Dear colleague,

Compressing your Si:As sample along [001] moves the donor electron into the two $z$ valleys, and the $g$ factor follows their population.

\textbf{Premises.} Strain raises the $z$ valleys by $\delta$ relative to the other four. Valleys on different axes are coupled by $-\Delta_c$ and opposite valleys by $-\Delta'$, with $\Delta_c,\Delta'>0$ independent of strain. Each valley has $g_l$ along its axis and $g_t$ across it, and the Zeeman term is diagonal in the valleys. The electron occupies the orbital ground state, and I work to first order in the magnetic field, which makes an angle $\theta$ with [001].

All off-diagonal elements are negative, so by the Perron--Frobenius theorem the ground state is nondegenerate with positive amplitudes. By symmetry it then combines just two states, the even sum of the $z$ valleys and the even sum of the other four:
\begin{equation}
H=-\Delta'+\begin{pmatrix}\delta&-2\sqrt2\,\Delta_c\\-2\sqrt2\,\Delta_c&-2\Delta_c\end{pmatrix}.
\end{equation}
At $\delta=0$ the matrix has eigenvalues $-4\Delta_c$ ($A_1$) and $2\Delta_c$ ($E$), a splitting of $6\Delta_c$. The $z$ population of the ground state is
\begin{equation}
p=\frac12\left[1-\frac{\delta+2\Delta_c}{\sqrt{(\delta+2\Delta_c)^2+32\Delta_c^2}}\right].
\end{equation}
Averaging the valley tensors gives $g_\parallel=pg_l+(1-p)g_t$ and $g_\perp=\frac12(1-p)g_l+\frac12(1+p)g_t$, with $g^2=g_\parallel^2\cos^2\theta+g_\perp^2\sin^2\theta$. Let $g_0=(g_l+2g_t)/3$ and $x=\delta/(3\Delta_c)$. To first order in $g_l-g_t$,
\begin{equation}
g-g_0=\frac{g_l-g_t}{6}\left(1-\frac32\sin^2\theta\right)F(x),
\end{equation}
\begin{equation}
F(x)=1-\frac{1+3x/2}{\sqrt{1+x/3+x^2/4}}.
\end{equation}

\textbf{Dimensional analysis.} The energies $\delta$ and $\Delta_c$ can enter a dimensionless shift through their ratio alone; $\Delta'$ moves both states equally and drops out. Doubling $\Delta_c$ therefore doubles the strain needed for a given shift.

\textbf{Weak strain, or large $\Delta_c$.} Expanding the root,
\begin{equation}
F=-\frac{4x}{3}+\frac{x^2}{3}+O(x^3).
\end{equation}
The leading axial shift is $-2(g_l-g_t)\delta/(27\Delta_c)$. The quadratic term strengthens the response for $\delta<0$ and weakens it for $\delta>0$.

\textbf{Strong strain, or small $\Delta_c$.} The $1/x$ terms cancel, leaving
\begin{equation}
F=4-\frac{16}{3x^2}+\dots\;(x\to-\infty),\qquad
F=-2+\frac{16}{3x^2}+\dots\;(x\to+\infty).
\end{equation}
The axial shift tends to $\frac23(g_l-g_t)$ for full two-valley occupation and to $-\frac13(g_l-g_t)$ for four-valley occupation. The distance from either plateau scales as $\Delta_c^2/\delta^2$.

\textbf{Crossovers.} Differentiation gives
\begin{equation}
\frac{dF}{dx}=-\frac43\left(1+\frac x3+\frac{x^2}{4}\right)^{-3/2},
\end{equation}
so $F$ falls monotonically. It is steepest at $x=-2/3$, or $\delta=-2\Delta_c$, where $p=1/2$. The linear law meets the two-valley plateau at $\delta=-9\Delta_c$ and the four-valley plateau at $\delta=+9\Delta_c/2$.

The crossovers between the linear law and the two plateaus are shown by plotting $F$ against $x=\delta/(3\Delta_c)$, a curve that holds for any $\Delta_c$. The limiting laws meet in corners at $x=-3$ and $x=3/2$, which the full $F$ rounds off as it approaches each plateau gradually.

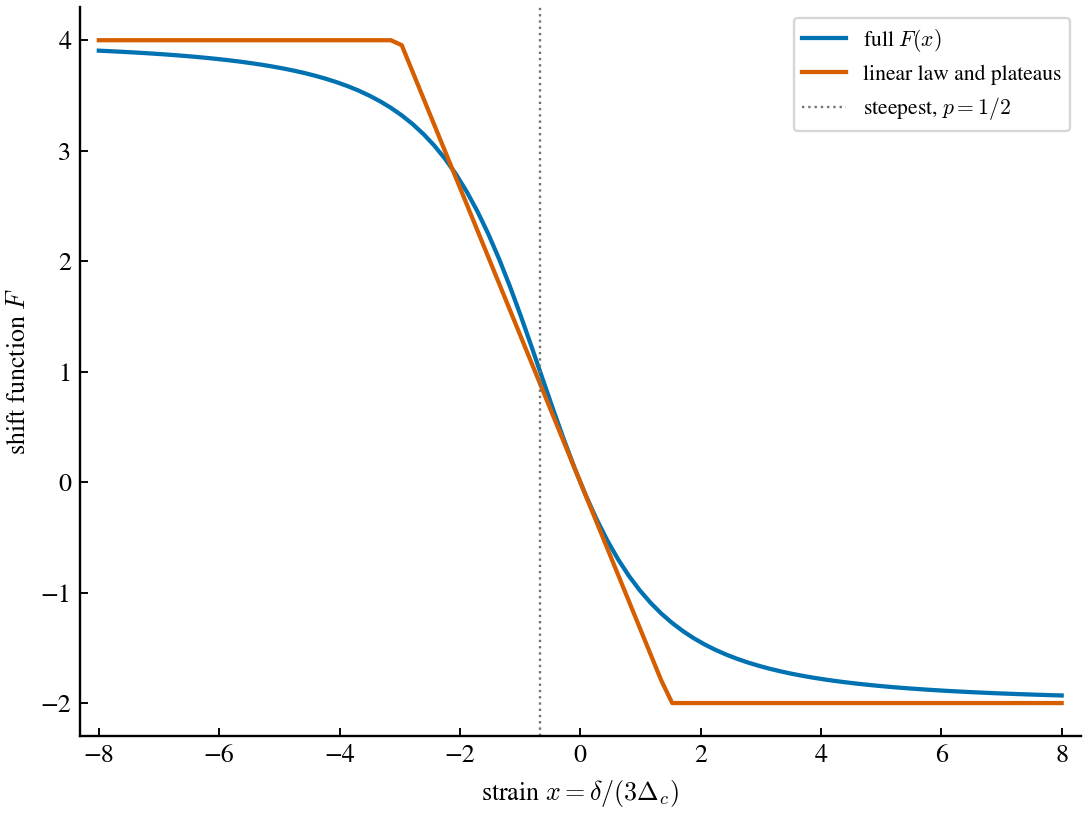

\textbf{Field angle.} The angular factor is $1-\frac32\theta^2$ near the axis and $-\frac12+\frac32(\pi/2-\theta)^2$ near the plane. It vanishes at $\sin^2\theta_m=2/3$, with slope $-\sqrt2$ per radian. There the second-order term of $g$ leads:
\begin{equation}
g-g_0\simeq\frac{(g_l-g_t)^2F^2}{144\,g_0}.
\end{equation}

\textbf{Numbers.} For a uniaxial compressive stress $P$ along [001], linear elasticity and the deformation potential $\Xi_u$ give
\begin{equation}
\delta=-\frac{\Xi_uP}{C_{11}-C_{12}},\qquad x=-\frac{P}{3P_*},\qquad P_*=\frac{\Delta_c(C_{11}-C_{12})}{\Xi_u}.
\end{equation}
The compiled silicon constants (Oses 2018) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. I assume $\Xi_u=$ 9 eV, $g_l-g_t=$ 0.001, $g_0=$ 2 and, to model your arsenic donor, $6\Delta_c=$ 22 meV. A reference model donor differs in its smaller assumed splitting, 12 meV.

For the arsenic model $P_*$ is 41.4 MPa. The steepest response lies at 82.9 MPa compression; the linear law meets the plateaus at 373 MPa compression and 186 MPa tension. The axial shifts are:

\begin{center}
\begin{tabular}{cccc}
$P$ (MPa) & $x$, arsenic model & $10^4(g-g_0)$, arsenic model & $10^4(g-g_0)$, reference\\
\hline
10 & −0.0805 & 0.182 & 0.339\\
100 & −0.805 & 2.03 & 3.64\\
1000 & −8.05 & 6.51 & 6.62
\end{tabular}
\end{center}

For the arsenic model, the two-term weak law reproduces the first row within 1\%, and the strong law the last. To leading order, the larger splitting divides the weak-strain shift by 1.83 and multiplies the distance from the plateau by 3.36. At $\theta_m$ the residual shift for full two-valley occupation is smaller than the axial one by a factor of 1.20 × 10⁴, so a field at that angle gives you a strain-insensitive reference to first order in $g_l-g_t$.